# Effective diffusion time of a flash pulse on doped germanium

**Result.** A smooth temperature pulse has a single peak $T_p$ at $t=0$, with curvature magnitude $c=|d^2T/dt^2|_{t=0}>0$. For $D=D_0e^{-E/kT}$ with constant $E>0$, the leading form at large $E/kT_p$ and fixed pulse shape is

$$\int D\,dt \simeq D(T_p)\,t_e,\qquad t_e=T_p\sqrt{\frac{2\pi k}{E\,c}} .$$

Whether $t_e$ is short against the pulse width depends on the temperature rise as well as on $E/kT_p$. A pulse with a closed-form integral shows both points.

## 1. Diffusivity in the doped layer

Model: tagged phosphorus atoms in uniformly phosphorus-doped germanium. Premises:

- The total doping is uniform, so there is no built-in field.
- The electron density $n$ stays constant during the pulse.
- The diffusivity follows the temperature without delay and scales as $D=D_i\,(n/n_i)^2$.
- $D_i\propto e^{-E_i/kT}$ and $n_i\propto e^{-G/2kT}$, with constant $E_i$ and $G$.

Since $n_i^{-2}\propto e^{+G/kT}$, the product is again an Arrhenius law:

$$D=D_0e^{-E/kT},\qquad E=E_i-G .$$

Assumed parameters: $E_i=$ 2.8 eV, $G=$ 1.0 eV, $D_i(T_p)=$ 1.5 × 10⁻¹² cm²/s and $n/n_i(T_p)=$ 4. They give $E=$ 1.80 eV and $D(T_p)=$ 2.40 × 10⁻¹¹ cm²/s. All numbers below belong to this model.

## 2. The smallest pulse model

Let the reciprocal temperature be a parabola in time, between two moments at the base temperature $T_b$:

$$\frac1{T(t)}=\frac1{T_p}+\frac{c\,t^2}{2T_p^2},\qquad |t|\le\tau,\qquad T(\pm\tau)=T_b .$$

Differentiating $T$ twice at $t=0$ gives $-c$, so $c$ has the meaning stated above. Define

$$\lambda=\frac{E}{kT_p},\qquad A=\lambda\left(\frac{T_p}{T_b}-1\right)=\frac{\lambda c\tau^2}{2T_p}.$$

Then $D(T(t))=D(T_p)\,e^{-At^2/\tau^2}$, and the integral is

$$\boxed{\int_{-\tau}^{\tau}D\,dt=D(T_p)\,t_e\,\mathrm{erf}\sqrt A,\qquad t_e=\tau\sqrt{\frac{\pi}{A}}=T_p\sqrt{\frac{2\pi k}{Ec}}}$$

The general formula appears with one extra factor, $\mathrm{erf}\sqrt A$. This factor comes from cutting the Gaussian at the base temperature, and it tends to 1 as $A\to\infty$.

## 3. Numbers for the flash

The peak is at 850 °C. The base is at an assumed 400 °C. The flash length of 3 ms is taken as the full width $w$ at half the temperature rise, where $T_h=(T_p+T_b)/2$. Setting $T(w/2)=T_h$ gives

$$B\equiv\lambda\left(\frac{T_p}{T_h}-1\right)=\frac{\lambda c w^2}{8T_p},\qquad \frac{t_e}{w}=\frac12\sqrt{\frac{\pi}{B}} .$$

| Quantity | Value |
|---|---|
| $\lambda=E/kT_p$ | 18.6 |
| $A$ | 12.4 |
| $B$ | 4.66 |
| full duration $2\tau$ | 4.90 ms |
| curvature $c$ | 250 K/ms² |
| $t_e$ | 1.23 ms |
| $t_e/w$ | 0.411 |
| $1-\mathrm{erf}\sqrt A$ | 6.1 × 10⁻⁷ |

The time that counts is less than half the pulse width. The cut at the base changes it by the fraction in the last row.

**Spread of the tagged atoms.** With $\theta=\int D\,dt$ as the clock, the diffusion equation becomes $\partial C/\partial\theta=\partial^2C/\partial x^2$. Far from surfaces, the variance of a profile grows by $2\theta$. Here $\sqrt{2\theta}=$ 2.43 nm. Using $D(T_p)\,w$ for $\theta$ would give 3.79 nm.

**Effect of doping on the time.** For tagged atoms at $n=n_i$ the activation energy is $E_i$. With the same pulse,

$$\frac{t_e(\text{doped})}{t_e(n=n_i)}=\sqrt{\frac{E_i}{E_i-G}}=1.25 .$$

The doped layer has the longer effective time, because its diffusivity falls less steeply on either side of the peak.

**Comparison with the base.** The diffusivity ratio is $D(T_b)/D(T_p)=e^{-A}$. A hold at $T_b$ therefore matches the pulse after $t_e\,e^{A}\,\mathrm{erf}\sqrt A=$ 309 s.

## 4. When is the effective time short?

Keep $\lambda$ at its value above and raise the base temperature towards the peak. Then $A$ falls, although $E/kT_p$ does not change. Divide the effective time by the full duration $2\tau$:

| $A$ | $T_b$ (K) | closed form, $\frac12\sqrt{\pi/A}\,\mathrm{erf}\sqrt A$ | general formula, $\frac12\sqrt{\pi/A}$ |
|---|---|---|---|
| 16 | 604 | 0.222 | 0.222 |
| 4 | 924 | 0.441 | 0.443 |
| 1 | 1066 | 0.747 | 0.886 |
| 1/4 | 1108 | 0.923 | 1.77 |

As $A\to0$ the closed form tends to 1: the whole pulse counts. In the last row the general formula exceeds the full duration, which is impossible because $D\le D(T_p)$.

$A$ is the only parameter in the two expressions for the effective time divided by $2\tau$, plotted here on logarithmic axes. The curves merge at large $A$, where the flash of section 3 lies at $A=$ 12.4. Towards small $A$ the closed form levels off at the full duration, while the general formula keeps rising past it.

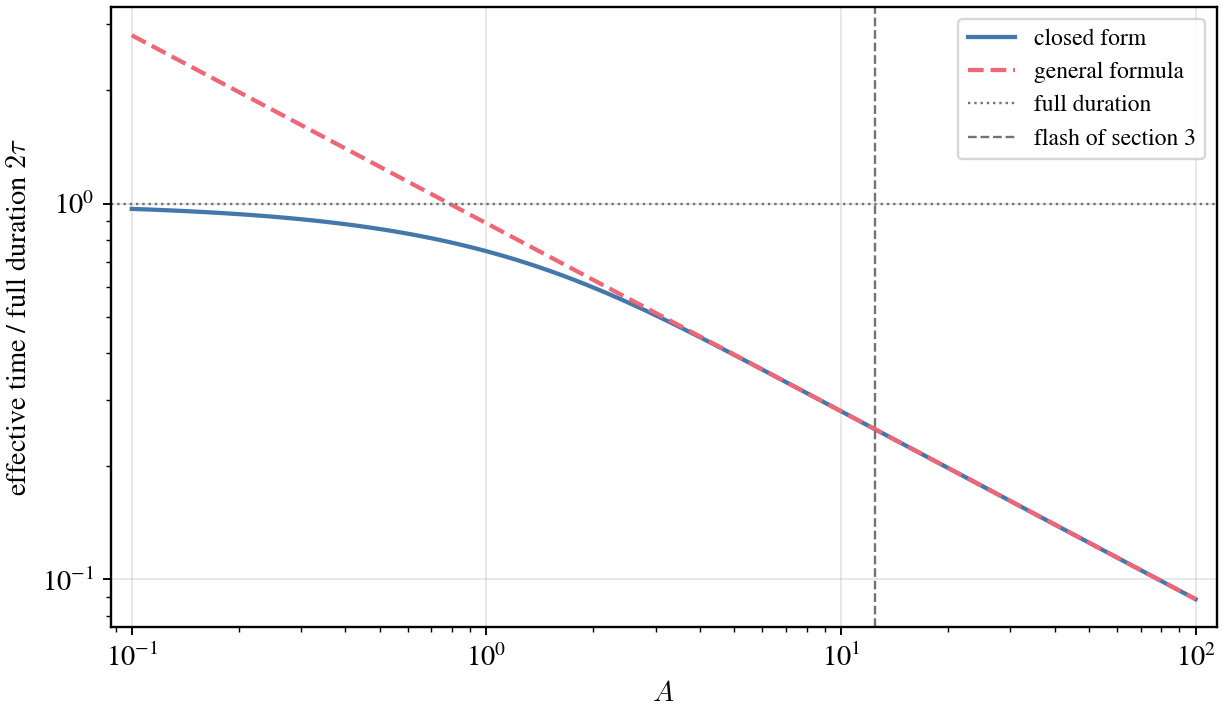

In this model, the effective time is much shorter than the full duration when $A\gg1$. It is much shorter than the half-rise width when $B\gg1$. A large $\lambda$ implies these conditions if the fractional temperature rise is held fixed.

## 5. The general statement

For any smooth pulse with a single peak, expand near $t=0$:

$$\frac{T_p}{T(t)}-1=\frac{c\,t^2}{2T_p}+O(t^3).$$

Fix the shape $T(t)/T_p$ on a finite interval and let $\lambda\to\infty$. Laplace's method keeps the quadratic term:

$$\int e^{-\lambda(T_p/T-1)}dt\simeq\int_{-\infty}^{\infty}e^{-\lambda ct^2/2T_p}\,dt=\sqrt{\frac{2\pi T_p}{\lambda c}}=t_e .$$

In the model of section 2 the higher terms in $t$ are absent, so the cut at the base is the one source of deviation.

**A pulse with higher terms.** Take $T=T_p-ct^2/2$ down to $T_b$, with the same $T_p$, $T_b$ and $c$. With $s=ct^2/2T_p$,

$$\frac{T_p}{T}-1=\frac{s}{1-s}=s+s^2+\dots$$

The leading Gaussian weight $e^{-\lambda s}$ gives $\langle s^2\rangle=3/(4\lambda^2)$. Expanding $e^{-\lambda s^2}$ to first order then yields

$$\frac{t_{\rm eff}}{t_e}=1-\frac{3}{4\lambda}+O(\lambda^{-2}).$$

| Pulse shape | $t_{\rm eff}/t_e$ |
|---|---|
| parabola in $1/T$, closed form | 1.000 |
| parabola in $T$, numerical integral | 0.9632 |
| parabola in $T$, first correction | 0.9597 |

The two pulses share the peak temperature and curvature. Their difference comes from the quartic and higher terms of $1/T$, together with the different times at which they reach the base.

## 6. Exercise

Lower the base to 25 °C, keeping the peak, the half-rise width $w$ and the model parameters. Find $t_e$.

**Solution.** The half-rise temperature falls, so $B$ rises to 10.8. Then $t_e=(w/2)\sqrt{\pi/B}=$ 0.809 ms. At fixed $w$ and fixed peak temperature, a larger rise sharpens the peak and shortens the effective time.